\section*{Critical facet angle and the taper of black-silicon cones}

I measure the inclination $\alpha$ of a facet from the vertical: $\alpha=0$ is an upright wall and $\alpha=\pi/2$ is the floor. Ions fall straight down with flux $\Gamma_i$ per unit horizontal area. A passivating species arrives with flux $\Gamma_p$ per unit facet area. An arriving particle adds one unit to the passivating film with probability $s$, the same on silicon and on film already present. Each ion that hits a covered facet removes $Y$ units, whatever its angle of incidence, and removed units do not return. These are the premises of the model I use throughout.

\subsection*{Problem 1. What does a tilted facet receive?}

Find the ion flux and the passivant flux per unit facet area. Take the passivant as an ideal Maxwellian gas of particle mass $m$, temperature $T$ and partial pressure $P$. It fills the whole outer half-space of every facet: particles returned by the floor and by neighbouring structures have the same distribution as those from above, and I leave the loss to the film out of this transport.

\textbf{Solution.} I put the facet's outward normal in the $xz$ plane, $\mathbf n=(\cos\alpha,0,\sin\alpha)$. The ions travel along $\mathbf d=(0,0,-1)$, so the flux per facet area is
\begin{equation}
-\Gamma_i\,\mathbf d\cdot\mathbf n=\Gamma_i\sin\alpha .
\label{eq:ion}
\end{equation}
A cone gives me a check. With half-angle $\alpha$ and base radius $b$ its lateral area is $\pi b^2/\sin\alpha$. Multiplied by \eqref{eq:ion} this gives $\Gamma_i\pi b^2$, the number of ions per unit time that enter above its base.

For the passivant I need the velocity component $v$ toward the facet. With number density $n$ and the Maxwell distribution of one component,
\begin{equation}
\Gamma_p=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{P}{\sqrt{2\pi mk_BT}},
\label{eq:gas}
\end{equation}
where the last step uses $P=nk_BT$. The direction of the normal has dropped out. Tilting a facet toward the vertical therefore reduces its ion supply and leaves its passivant supply unchanged.

\subsection*{Problem 2. Which facets stay covered?}

Let $N$ be the number of passivant units per facet area. Find the inclination that separates facets that keep a film from facets that lose it.

\textbf{Solution.} While a film is present, $N>0$, gain and loss give
\begin{equation}
\frac{dN}{dt}=s\Gamma_p-Y\Gamma_i\sin\alpha .
\label{eq:film}
\end{equation}
The right-hand side does not contain $N$, so its sign decides the fate of the film. I define the flux ratio
\begin{equation}
S=\frac{s\Gamma_p}{Y\Gamma_i}.
\label{eq:S}
\end{equation}
If $\sin\alpha<S$ the film grows, and a facet that starts bare becomes covered. If $\sin\alpha>S$ the film thins to nothing, and afterwards the ions can remove units as fast as they arrive, so the facet stays open. For $S<1$ the boundary is
\begin{equation}
\boxed{\;\sin\alpha_c=\frac{s\Gamma_p}{Y\Gamma_i}\;}
\label{eq:crit}
\end{equation}
Facets steeper than this, $\alpha<\alpha_c$, remain covered. At $\alpha=\alpha_c$ an existing film keeps its thickness. For $S>1$ the film grows even on the floor, where the ion supply per area is largest, and no facet clears. At $S=1$ the floor is the marginal facet, and again no film is removed.

I want to know which premise makes the boundary sharp, so I change one. Suppose particles stick on bare sites and not on the film, with covered fraction $\theta$ and removal proportional to $\theta$. The steady state is then
\begin{equation}
s\Gamma_p(1-\theta)=Y\Gamma_i\sin\alpha\;\theta
\quad\Rightarrow\quad
\theta=\frac{S}{S+\sin\alpha}.
\label{eq:site}
\end{equation}
This falls smoothly with $\sin\alpha$ and equals one half at $\sin\alpha=S$. The sharp threshold thus comes from a film that can go on growing on itself. I return to that premise for the rest of these notes.

\subsection*{Problem 3. How fast does a facet clear, and how fast does it etch then?}

A facet with $\alpha>\alpha_c$ carries $N_0$ units per area at first. Find the clearing time. Then find the rate at which the opened silicon descends, if silicon is removed by ions alone, with $Y_s$ atoms per ion that is not spent on passivant, and if the silicon has $n_s$ atoms per volume.

\textbf{Solution.} The loss rate in \eqref{eq:film} is constant, so the film is gone after
\begin{equation}
t_0=\frac{N_0}{Y\Gamma_i\sin\alpha-s\Gamma_p}
=\frac{N_0}{Y\Gamma_i\,(\sin\alpha-\sin\alpha_c)} .
\label{eq:time}
\end{equation}
The time diverges as $\alpha$ approaches $\alpha_c$ from above.

On the open facet a fraction $\varphi$ of the ions is used up in removing newly arrived passivant:
\begin{equation}
\varphi\,Y\Gamma_i\sin\alpha=s\Gamma_p
\quad\Rightarrow\quad
\varphi=\frac{S}{\sin\alpha}.
\end{equation}
The remaining ions etch. With $V_0=Y_s\Gamma_i/n_s$, the floor rate without passivant, the facet recedes along its normal at
\begin{equation}
v_n=V_0\sin\alpha\,(1-\varphi)=V_0(\sin\alpha-S).
\end{equation}
For the profile I need the descent at a fixed horizontal position. The vertical component of the normal is $\sin\alpha$, so I divide by it:
\begin{equation}
w(\alpha)=
\begin{cases}
V_0\left(1-\dfrac{S}{\sin\alpha}\right), & \alpha>\alpha_c,\\
0, & \alpha\le\alpha_c .
\end{cases}
\label{eq:w}
\end{equation}
The two branches join continuously at $\alpha_c$. The floor descends at $w_0=V_0(1-S)$. Any facet that stands still has $\alpha\le\alpha_c$, so $\alpha_c$ is the bluntest inclination a stationary flank can have.

\subsection*{Problem 4. Which inclination does the flank choose?}

Equation \eqref{eq:w} permits every flank between $\alpha=0$ and $\alpha_c$ to stand still. A round micromask of radius $a$ that does not etch lies on flat silicon, and $S<1$. Find the flank that develops. Neglect the film's thickness, and let the foot of the step at the mask edge be rounded over a vanishing width, so that every inclination is present there.

\textbf{Solution.} I use $x=r-a\ge0$, the distance from the mask edge, and the height $h$ above the original surface. The descent rate depends on inclination alone, so the radial profile obeys the same law as a straight edge. A facet of inclination $\alpha$ that starts from the foot moves as the line
\begin{equation}
z_\alpha(x,t)=-x\cot\alpha-w(\alpha)\,t .
\end{equation}
The initial profile, an upright wall that meets a flat floor, is convex, and $w$ is continuous in the slope. Under these conditions Hopf's formula says that the surface is the highest of the lines,
\begin{equation}
h(x,t)=\max_{0<\alpha\le\pi/2} z_\alpha(x,t).
\label{eq:hopf}
\end{equation}

First I compare the covered facets. For $\alpha\le\alpha_c$ the line is $-x\cot\alpha$, and since $\cot\alpha$ decreases with $\alpha$, the highest one belongs to $\alpha_c$.

Next come the open facets. The line for $\alpha$ meets the floor, $z=-w_0t$, at $x=u(\alpha)t$ with
\begin{equation}
u(\alpha)=(w_0-w)\tan\alpha
=V_0S\left(\frac{1}{\sin\alpha}-1\right)\tan\alpha
=V_0S\,\frac{1-\sin\alpha}{\cos\alpha},
\label{eq:u}
\end{equation}
for $\alpha_c\le\alpha<\pi/2$. Its derivative is
\begin{equation}
\frac{du}{d\alpha}=-\frac{V_0S}{1+\sin\alpha}<0 .
\end{equation}
An open facet therefore reaches the floor closer to the mask than the critical one, whose foot moves outward at $u(\alpha_c)=w_0\tan\alpha_c$. At $x=0$ the open line lies below the critical line, because $w>0$. At $x=u(\alpha_c)t$ it lies below the floor, which the critical line meets there. Both lines are straight, so the open one is lower everywhere between these points, and farther out it stays below the floor. What survives in \eqref{eq:hopf} is
\begin{equation}
h(x,t)=\max\left(-x\cot\alpha_c,\;-w_0t\right).
\label{eq:profile}
\end{equation}
The flank takes the critical inclination itself. The silicon yield and density enter through $V_0$, which sets how fast the flank lengthens, and they do not enter its angle.

The plot below shows the surface $h$ for $S=1/2$, where $\alpha_c=\pi/6$, together with the lines $z_\alpha$ of one steeper and two blunter facets, all lengths divided by the floor depth $w_0t$. The steeper line starts at the mask edge with the critical flank and falls below it, while the blunter ones start lower and reach the floor closer to the mask. None of them rises above the surface formed by the critical flank and the floor.

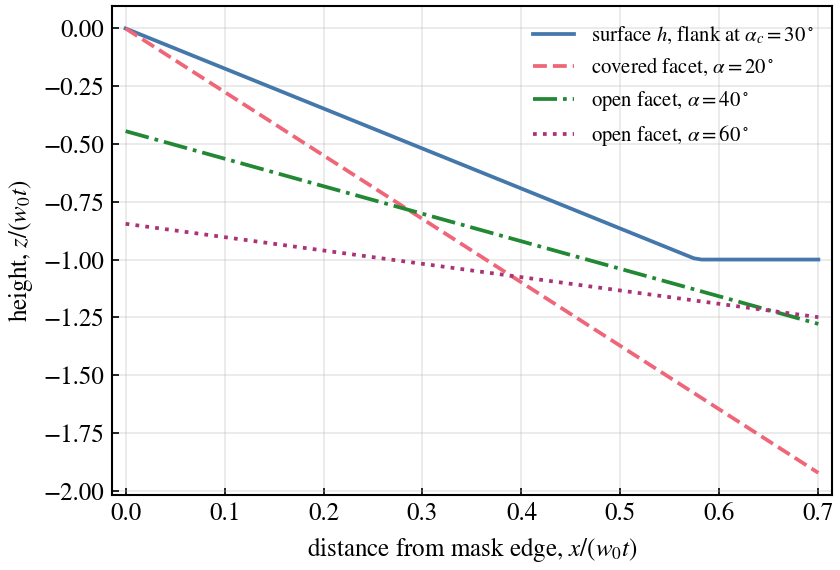

\subsection*{Problem 5. From one flank to a field of cones}

Shrink the micromask to a point. Give the shape of the cone at etch depth $D$. Then place such masks on a square lattice of pitch $q$ and find the depth at which the floor disappears.

\textbf{Solution.} With $a\to0$ and $D=w_0t$, equation \eqref{eq:profile} describes a cone of height $D$, half-angle $\alpha_c$ and base radius
\begin{equation}
b=D\tan\alpha_c,\qquad \frac{D}{2b}=\frac{\cot\alpha_c}{2}.
\label{eq:cone}
\end{equation}
The ratio of height to base diameter stays constant while the cone grows.

Neighbouring bases touch when $b=q/2$. The last piece of floor lies at the centre of four masks, at distance $q/\sqrt2$ from each. The two depths are
\begin{equation}
D_1=\frac{q}{2}\cot\alpha_c,\qquad
D_2=\frac{q}{\sqrt2}\cot\alpha_c .
\label{eq:depths}
\end{equation}
Where two flanks meet in a groove, both stand still. A blunter facet in the rounded bottom of the groove would descend below them and vanish, so the groove stays as well. At $D_2$ no open facet is left and the etch stops in this model.

I can check the end state without following the profile. A flank of inclination $\alpha_c$ has area $1/\sin\alpha_c$ per unit horizontal area, so one cell has surface $q^2/\sin\alpha_c$. It collects
\begin{equation}
s\Gamma_p\,\frac{q^2}{\sin\alpha_c}=Y\Gamma_i\,q^2
\end{equation}
passivant units per time, by \eqref{eq:crit}. The right-hand side is what all ions entering the cell can remove. The closed field of cones has enlarged its surface until the passivant supply matches the whole removal capacity of the ions.

\subsection*{Problem 6. Black-silicon cones in a reactive-ion etcher}

Singly charged ions bring a current density of 5 A/m$^2$ to the wafer. The passivating species is atomic oxygen, mass 16 amu, at a partial pressure of 0.01 Pa and a gas temperature of 300 K. I assume a sticking probability $s=$ 0.02 and a removal yield $Y=$ 2 units per ion. Point-like micromasks sit on a square lattice of pitch 400 nm. Find the cone angle, the shape at an etch depth of 1000 nm, the final depth, and the oxygen pressure at which no facet clears.

\textbf{Solution.} The ion flux is the current density divided by the elementary charge, $\Gamma_i=$ 3.12 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. Equation \eqref{eq:gas} gives $\Gamma_p=$ 3.80 × 10¹⁶ cm$^{-2}$\,s$^{-1}$. From \eqref{eq:S} I get $S=$ 0.122, which is below one, so the floor opens. The critical inclination is
\begin{equation}
\alpha_c=\arcsin\frac{s\,P}{Y\,\Gamma_i\sqrt{2\pi mk_BT}},
\label{eq:app}
\end{equation}
with the value 7.00 degrees. This is the half-angle of the model cones, and the full apex angle is 14.0 degrees.

I test the sorting of facets on two inclinations. With an assumed initial film of 2 × 10¹⁵ units per cm$^2$, a facet at 10 degrees clears in 6.19 s by \eqref{eq:time}, and the floor clears in 0.365 s. A facet at 5 degrees is steeper than critical. Its film gains 2.17 × 10¹⁴ units per cm$^2$ and second, and it stays covered.

At the stated depth the base radius is 123 nm. This is less than half the pitch, so the cones still stand apart on open floor. Their height is 4.07 times their base diameter. By \eqref{eq:depths} the bases touch at a depth of 1630 nm, and the floor is gone at 2300 nm.

The threshold pressure follows from $S=1$. Since $S$ is proportional to $P$ at fixed $T$ and $\Gamma_i$,
\begin{equation}
P_{\max}=\frac{P}{S}=\frac{Y\Gamma_i\sqrt{2\pi mk_BT}}{s},
\end{equation}
which is 0.0821 Pa. From this pressure upward an initial film covers the floor for good, and no cones form.

Below the threshold the oxygen pressure tunes the taper. With the other inputs fixed I find:

\begin{center}
\begin{tabular}{cccc}
$P$ (Pa) & $S$ & $\alpha_c$ (degrees) & height / base diameter\\
\hline
0.00500 & 0.0609 & 3.49 & 8.19\\
0.0100 & 0.122 & 7.00 & 4.07\\
0.0200 & 0.244 & 14.1 & 1.99\\
0.0400 & 0.487 & 29.2 & 0.896
\end{tabular}
\end{center}

More passivant makes blunter cones, because facets farther from the vertical can then hold their film. For a small change I differentiate \eqref{eq:crit} at fixed ion flux:
\begin{equation}
d\alpha_c=\tan\alpha_c\;\frac{dP}{P}.
\end{equation}
To first order, a pressure rise of 10 percent widens the half-angle by 0.703 degrees. Since $s$ and $Y$ enter \eqref{eq:app} as the ratio $s/Y$, a measured cone angle together with the two fluxes fixes that ratio within the model and leaves $s$ and $Y$ separately undetermined.